# Wigner–Seitz surface form of the rigid-cell matrix element

## Statement

An electron moves in a spherical cell of radius $r_s$ and volume $\Omega=4\pi r_s^3/3$, with real potential $V(r)$. The function $u_0(r)$ is the real, spherical solution at zero wave vector:

$$-\frac{\hbar^2}{2m}\nabla^2u_0+Vu_0=E_0u_0,\qquad u_0'(r_s)=0,\qquad u_0(r_s)=u_s .$$

Let $\psi_{\mathbf k}$ and $\psi_{\mathbf k'}$ solve the Schrödinger equation inside the cell at the same energy $E$, with $|\mathbf k|=|\mathbf k'|=k$. On the cell surface they are approximated by the product function $u_0(r)e^{i\mathbf k\cdot\mathbf r}$ and its counterpart for $\mathbf k'$. With $\mathbf Q=\mathbf k'-\mathbf k$ and $Q=|\mathbf Q|>0$,

$$\boxed{\;\mathbf M\equiv\int_{r<r_s}\psi_{\mathbf k'}^*\,(\nabla V)\,\psi_{\mathbf k}\,d^3r\;\simeq\;-i\,\mathbf Q\,\Omega\,u_s^2\,[V(r_s)-E_0]\,G(Qr_s)\;}$$

$$G(x)=\frac{3(\sin x-x\cos x)}{x^3},\qquad G(0)=1 .$$

The sign $\simeq$ marks the replacement of the surface data. $V(r_s)$ is the limit from inside the cell. The amplitude $u_0$ is dimensionless, and for $u_s=1$ the magnitude per cell volume is

$$\frac{|\mathbf M|}{\Omega}\simeq Q\,|V(r_s)-E_0|\,|G(Qr_s)| .$$

**Consequence for a displaced cell.** If the potential moves rigidly by a small $\boldsymbol\delta$, its first-order change is $-\boldsymbol\delta\cdot\nabla V$. The matrix element of this change is $-\boldsymbol\delta\cdot\mathbf M$, which is proportional to $\boldsymbol\delta\cdot\mathbf Q$. In this model a displacement perpendicular to $\mathbf Q$ therefore does not scatter.

## Example: a model wiring metal at the Debye wave number

The model metal has one atom per primitive cell and one conduction electron per atom, and its Fermi surface is a sphere. The assumed parameters are $r_s=$ 0.15 nm, $V(r_s)-E_0=$ 2 eV and $u_s=1$.

The Debye sphere holds as many wave vectors as there are cells, and the Fermi sphere is filled with two spins per wave vector:

$$q_D^3=\frac{6\pi^2}{\Omega},\qquad k_F^3=\frac{3\pi^2}{\Omega},\qquad q_Dr_s=\left(\frac{9\pi}{2}\right)^{1/3},\qquad k_Fr_s=\left(\frac{9\pi}{4}\right)^{1/3}.$$

The product $q_Dr_s=$ 2.418 does not depend on the cell size, and neither does $G(q_Dr_s)=$ 0.525. Two states on the Fermi sphere separated by an angle $\theta$ have $Q=2k_F\sin(\theta/2)$. Hence $Q=q_D$ corresponds to $\theta=$ 78.1°.

For the assumed radius $q_D=$ 16.1 nm$^{-1}$, and the matrix element per cell volume has the magnitude 16.9 eV/nm.

| $Q$ | $Qr_s$ | $G(Qr_s)$ | $\lvert\mathbf M\rvert/\Omega$ in eV/nm |
|---|---|---|---|
| $q_D/2$ | 1.21 | 0.861 | 13.9 |
| largest magnitude | 2.08 | 0.629 | 17.4 |
| $q_D$ | 2.42 | 0.525 | 16.9 |
| $2k_F$ | 3.84 | 0.122 | 6.25 |

The second row follows from $QG(Qr_s)=3j_1(Qr_s)/r_s$, where $j_1(x)=(\sin x-x\cos x)/x^2$ is a spherical Bessel function. Its derivative is

$$j_1'(x)=\frac{h(x)}{x^3},\qquad h(x)=(x^2-2)\sin x+2x\cos x,\qquad h'(x)=x^2\cos x .$$

Since $h(0)=0$, the function $h$ rises up to $x=\pi/2$ and then falls up to $x=3\pi/2$, where it is negative. It has one zero in this interval, at $x=$ 2.082, and $j_1$ has its maximum there. The largest $Q$ on the Fermi sphere satisfies $2k_Fr_s<3\pi/2$, so this is the maximum over all pairs of states on the sphere.

The plot below shows $|\mathbf M|/\Omega$ against $Q$ for pairs of states on the Fermi sphere, with $r_s=$ 0.15 nm, $V(r_s)-E_0=$ 2 eV and $u_s=1$ held fixed. The magnitude first grows almost in proportion to $Q$, passes through its maximum at $Q=$ 13.9 nm$^{-1}$, a little below $q_D$, and then falls towards the backscattering limit $2k_F$.

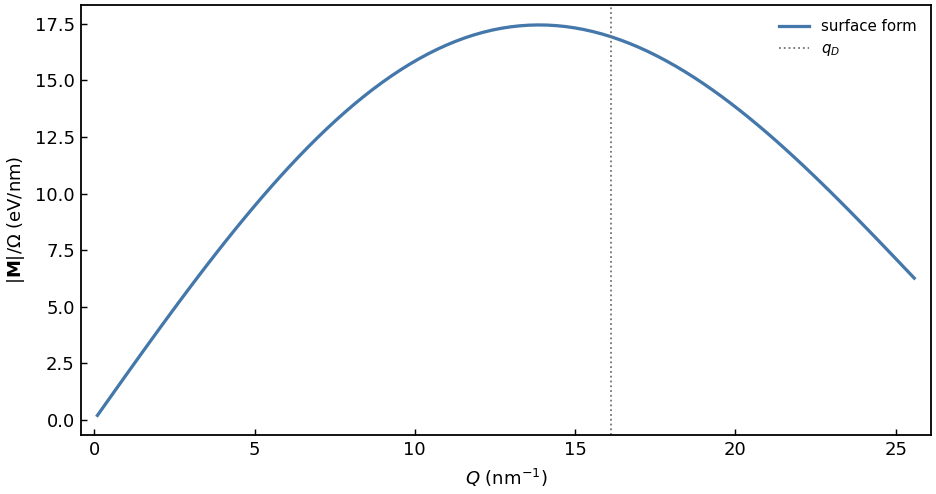

The sign of $G$ follows from $\sin x-x\cos x$, whose derivative is $x\sin x$. This function starts at zero, rises up to $x=\pi$ and falls up to $x=2\pi$, where it is negative. Its first positive zero is at $x=$ 4.493, beyond $2k_Fr_s$. Thus $G$ is positive for every pair of states on this Fermi sphere.

## First derivation: Green's theorem in the cell

**Step 1: remove the potential gradient.** Write $H=-(\hbar^2/2m)\nabla^2+V$. Differentiating $(H-E)\psi_{\mathbf k}=0$ with respect to the Cartesian coordinate $x_i$ gives

$$(\partial_iV)\psi_{\mathbf k}=-(H-E)\,\partial_i\psi_{\mathbf k}.$$

Multiply by $\psi_{\mathbf k'}^*$ and integrate. Because $\psi_{\mathbf k'}$ has the same energy, $(V-E)\psi_{\mathbf k'}^*=(\hbar^2/2m)\nabla^2\psi_{\mathbf k'}^*$, so that

$$M_i=\frac{\hbar^2}{2m}\int_{r<r_s}\left[\psi_{\mathbf k'}^*\nabla^2(\partial_i\psi_{\mathbf k})-(\nabla^2\psi_{\mathbf k'}^*)\,\partial_i\psi_{\mathbf k}\right]d^3r .$$

**Step 2: pass to the surface.** Green's theorem, with outward normal $\mathbf n=\mathbf r/r$ and $\partial_n=\mathbf n\cdot\nabla$, gives

$$M_i=\frac{\hbar^2}{2m}\oint_{r=r_s}\left[\psi_{\mathbf k'}^*\,\partial_n\partial_i\psi_{\mathbf k}-(\partial_n\psi_{\mathbf k'}^*)\,\partial_i\psi_{\mathbf k}\right]dS. \tag{1}$$

A Coulomb singularity of $V$ at the centre can be cut out by a small sphere. The first derivatives of the wave functions stay bounded there and the second derivatives grow no faster than $1/r$. The area of the small sphere shrinks as $r^2$, so its contribution vanishes.

**Step 3: insert the surface data.** Since $\partial_iu_0=u_0'n_i$ and $n_i$ is constant along a radius, $\partial_n\partial_iu_0=u_0''n_i$. With $u_0'(r_s)=0$, the product functions give on the surface

$$\begin{aligned}
\partial_i\psi_{\mathbf k}&=ik_iu_s\,e^{i\mathbf k\cdot\mathbf r},\\
\partial_n\partial_i\psi_{\mathbf k}&=\left[u_0''(r_s)\,n_i-k_i(\mathbf k\cdot\mathbf n)u_s\right]e^{i\mathbf k\cdot\mathbf r},\\
\partial_n\psi_{\mathbf k'}^*&=-i(\mathbf k'\cdot\mathbf n)u_s\,e^{-i\mathbf k'\cdot\mathbf r}.
\end{aligned}$$

The equation for $u_0$ at $r_s$, where the term $2u_0'/r$ of the Laplacian vanishes, reads

$$u_0''(r_s)=w\,u_s,\qquad w=\frac{2m}{\hbar^2}[V(r_s)-E_0].$$

Equation (1) becomes

$$\mathbf M\simeq\frac{\hbar^2u_s^2}{2m}\oint e^{-i\mathbf Q\cdot\mathbf r}\left\{w\,\mathbf n-\mathbf k\,[(\mathbf k+\mathbf k')\cdot\mathbf n]\right\}dS. \tag{2}$$

**Step 4: do the surface integral.** By Gauss's theorem,

$$\oint\mathbf n\,e^{-i\mathbf Q\cdot\mathbf r}dS=-i\mathbf Q\int_{r<r_s}e^{-i\mathbf Q\cdot\mathbf r}d^3r .$$

The angular average of $e^{-i\mathbf Q\cdot\mathbf r}$ is $\sin(Qr)/(Qr)$. Hence

$$\int_{r<r_s}e^{-i\mathbf Q\cdot\mathbf r}d^3r=\frac{4\pi}{Q}\int_0^{r_s}r\sin(Qr)\,dr=\frac{4\pi}{Q^3}(\sin Qr_s-Qr_s\cos Qr_s)=\Omega\,G(Qr_s).$$

The second term in (2) is proportional to $(\mathbf k+\mathbf k')\cdot\mathbf Q=k'^2-k^2=0$. The first term gives

$$\mathbf M\simeq\frac{\hbar^2u_s^2}{2m}\,w\,(-i\mathbf Q)\,\Omega\,G(Qr_s)=-i\mathbf Q\,\Omega\,u_s^2[V(r_s)-E_0]G(Qr_s).\qquad\blacksquare$$

## Second derivation: partial waves and a radial first integral

**Step 1: reduce to radial integrals.** Let each cell function be symmetric about its own wave vector, and write

$$\psi_{\mathbf k}(\mathbf r)=\sum_{l=0}^\infty i^l(2l+1)\,a_l(r)\,P_l(\hat{\mathbf k}\cdot\hat{\mathbf r}).$$

The $a_l$ are real, regular at the origin and the same for $\mathbf k$ and $\mathbf k'$. Put $\mu=\hat{\mathbf k}\cdot\hat{\mathbf k}'$ and $\nabla V=V'(r)\hat{\mathbf r}$. Two properties of Legendre polynomials do the angular integration:

$$tP_l(t)=\frac{(l+1)P_{l+1}(t)+lP_{l-1}(t)}{2l+1},\qquad \int P_{l'}(\hat{\mathbf k}'\cdot\hat{\mathbf r})P_l(\hat{\mathbf k}\cdot\hat{\mathbf r})\,d\hat{\mathbf r}=\frac{4\pi}{2l+1}\delta_{ll'}P_l(\mu).$$

They couple $l$ to $l\pm1$, with phase factors $(-i)^{l+1}i^l=-i$ and $(-i)^{l-1}i^l=i$. After a shift of index in the second set of terms,

$$\hat{\mathbf k}\cdot\mathbf M=4\pi i\sum_{l=0}^\infty(l+1)\,I_l\,[P_l(\mu)-P_{l+1}(\mu)],\qquad I_l=\int_0^{r_s}a_lV'a_{l+1}r^2dr. \tag{3}$$

The same calculation with $\hat{\mathbf k}'$ gives $\hat{\mathbf k}'\cdot\mathbf M=-\hat{\mathbf k}\cdot\mathbf M$, so $(\mathbf k+\mathbf k')\cdot\mathbf M=0$. By reflection symmetry $\mathbf M$ lies in the plane of $\mathbf k$ and $\mathbf k'$, or along their common axis if they are antiparallel. It is therefore parallel to $\mathbf k-\mathbf k'$, and since $\hat{\mathbf k}\cdot(\mathbf k-\mathbf k')=k(1-\mu)$,

$$\mathbf M=(\mathbf k-\mathbf k')\,\frac{\hat{\mathbf k}\cdot\mathbf M}{k(1-\mu)} . \tag{4}$$

**Step 2: integrate the radial force.** Set $U=(2m/\hbar^2)(V-E)$, $a=a_l$ and $c=a_{l+1}$. The radial equations are

$$a''=-\frac{2a'}r+\left[U+\frac{l(l+1)}{r^2}\right]a,\qquad c''=-\frac{2c'}r+\left[U+\frac{(l+1)(l+2)}{r^2}\right]c .$$

Consider

$$F_l=r^2(Uac-a'c')+l(l+2)ac-(l+2)r\,a'c+l\,r\,ac'.$$

Differentiate and eliminate $a''$ and $c''$. The terms without $U'$ then have these coefficients:

- $Uac$: $2r-(l+2)r+lr=0$
- $U(a'c+ac')$: $r^2-r^2=0$
- $a'c'$: $-2r+4r-(l+2)r+lr=0$
- $a'c$: $-(l+1)(l+2)+l(l+2)-(l+2)+2(l+2)=0$
- $ac'$: $-l(l+1)+l(l+2)+l-2l=0$
- $ac/r$: $-l(l+1)(l+2)+l(l+1)(l+2)=0$

What remains is $F_l'=r^2U'ac$. For a potential no more singular than $1/r$, $F_l$ vanishes at the origin, so $I_l=(\hbar^2/2m)F_l(r_s)$.

**Step 3: insert value and slope.** The partial waves of $u_0e^{i\mathbf k\cdot\mathbf r}$ are $u_0(r)j_l(kr)$. Because $u_0'(r_s)=0$, the surface replacement reads $a_l(r_s)\simeq u_sj_l(x)$ and $a_l'(r_s)\simeq u_skj_l'(x)$, with $x=kr_s$. Take also $E=E_0+\hbar^2k^2/2m$, so that $U(r_s)=w-k^2$. The recurrences

$$xj_l'=lj_l-xj_{l+1},\qquad xj_{l+1}'=xj_l-(l+2)j_{l+1}$$

turn $F_l(r_s)/u_s^2$ into $wr_s^2j_lj_{l+1}$ plus terms in $j_l^2$, $j_{l+1}^2$ and $j_lj_{l+1}$. Their coefficients are

$$-lx+lx=0,\qquad -(l+2)x+(l+2)x=0,$$

$$-x^2+x^2+l(l+2)+l(l+2)-l(l+2)-l(l+2)=0 .$$

Therefore

$$I_l\simeq r_s^2u_s^2[V(r_s)-E_0]\,j_l(x)\,j_{l+1}(x). \tag{5}$$

**Step 4: sum the series.** Gegenbauer's addition theorem for $D=\sqrt{x^2+y^2-2xy\mu}$ is

$$\frac{\sin D}{D}=\sum_{l=0}^\infty(2l+1)j_l(x)j_l(y)P_l(\mu).$$

Differentiate with respect to $x$ and then set $y=x$. On the left, $(\sin D/D)'=-j_1(D)$ and $\partial D/\partial x=x(1-\mu)/D$. On the right, use $(2l+1)j_l'=lj_{l-1}-(l+1)j_{l+1}$ and shift the index:

$$\sum_{l=0}^\infty(l+1)j_lj_{l+1}[P_l(\mu)-P_{l+1}(\mu)]=x(1-\mu)\frac{j_1(D)}{D}=\frac{x(1-\mu)}3G(D). \tag{6}$$

At $y=x$ one has $D=x\sqrt{2(1-\mu)}=Qr_s$. Inserting (5) and (6) into (3) gives

$$\hat{\mathbf k}\cdot\mathbf M\simeq i\,k(1-\mu)\,\frac{4\pi r_s^3}{3}\,u_s^2[V(r_s)-E_0]\,G(Qr_s),$$

and (4), with $\mathbf k-\mathbf k'=-\mathbf Q$, yields the stated result. $\blacksquare$

## Why the product function enters on the surface

The product function does not in general solve the Schrödinger equation inside the cell:

$$(H-E_0-\hbar^2k^2/2m)\,u_0e^{i\mathbf k\cdot\mathbf r}=-\frac{i\hbar^2}{m}e^{i\mathbf k\cdot\mathbf r}\,\mathbf k\cdot\nabla u_0 .$$

If it is inserted throughout the volume, the integral to first order in $Q$ is $-i\mathbf Q(4\pi/3)J$ with $J=\int_0^{r_s}u_0^2V'r^3dr$. Integrate by parts and use $(V-E_0)r^2u_0=(\hbar^2/2m)(r^2u_0')'$:

$$J=r_s^3u_s^2[V(r_s)-E_0]-\frac{\hbar^2}{2m}\int_0^{r_s}(r^2u_0')'(2ru_0'+3u_0)\,dr .$$

With $u_0'(r_s)=0$, the part with $2ru_0'$ integrates to $\int r^2u_0'^2dr$ and the part with $3u_0$ to $-3\int r^2u_0'^2dr$. Hence

$$J=r_s^3u_s^2[V(r_s)-E_0]+\frac{\hbar^2}{m}\int_0^{r_s}r^2u_0'^2\,dr .$$

The last term is positive unless $u_0$ is constant, and it has the same order in $Q$ as the surface result. The order of steps therefore matters: the volume integral is first converted with solutions of the Schrödinger equation, and the product function is then used on the surface.

## What each route assumes

**Both routes** assume a real potential, equal energies, $|\mathbf k|=|\mathbf k'|$, a spherical cell surface and $u_0'(r_s)=0$. Both replace surface data of the solutions by those of the product function. Setting $u_s=1$ is a further assumption, needed for the short form of the magnitude.

**The first route** takes the value and the first and second derivatives from the product function. It uses the spherical form of $V$ and $u_0$ near the surface, while identity (1) holds without spherical symmetry inside. It needs no relation between $E$ and $k$ beyond the equality of the two energies and of the two wave numbers.

**The second route** takes the value and slope of each partial wave from the product function, and no second derivative. In exchange it assumes $E=E_0+\hbar^2k^2/2m$, a potential spherical throughout the cell, cell functions symmetric about their wave vectors with common real radial functions, and series that may be integrated and differentiated term by term.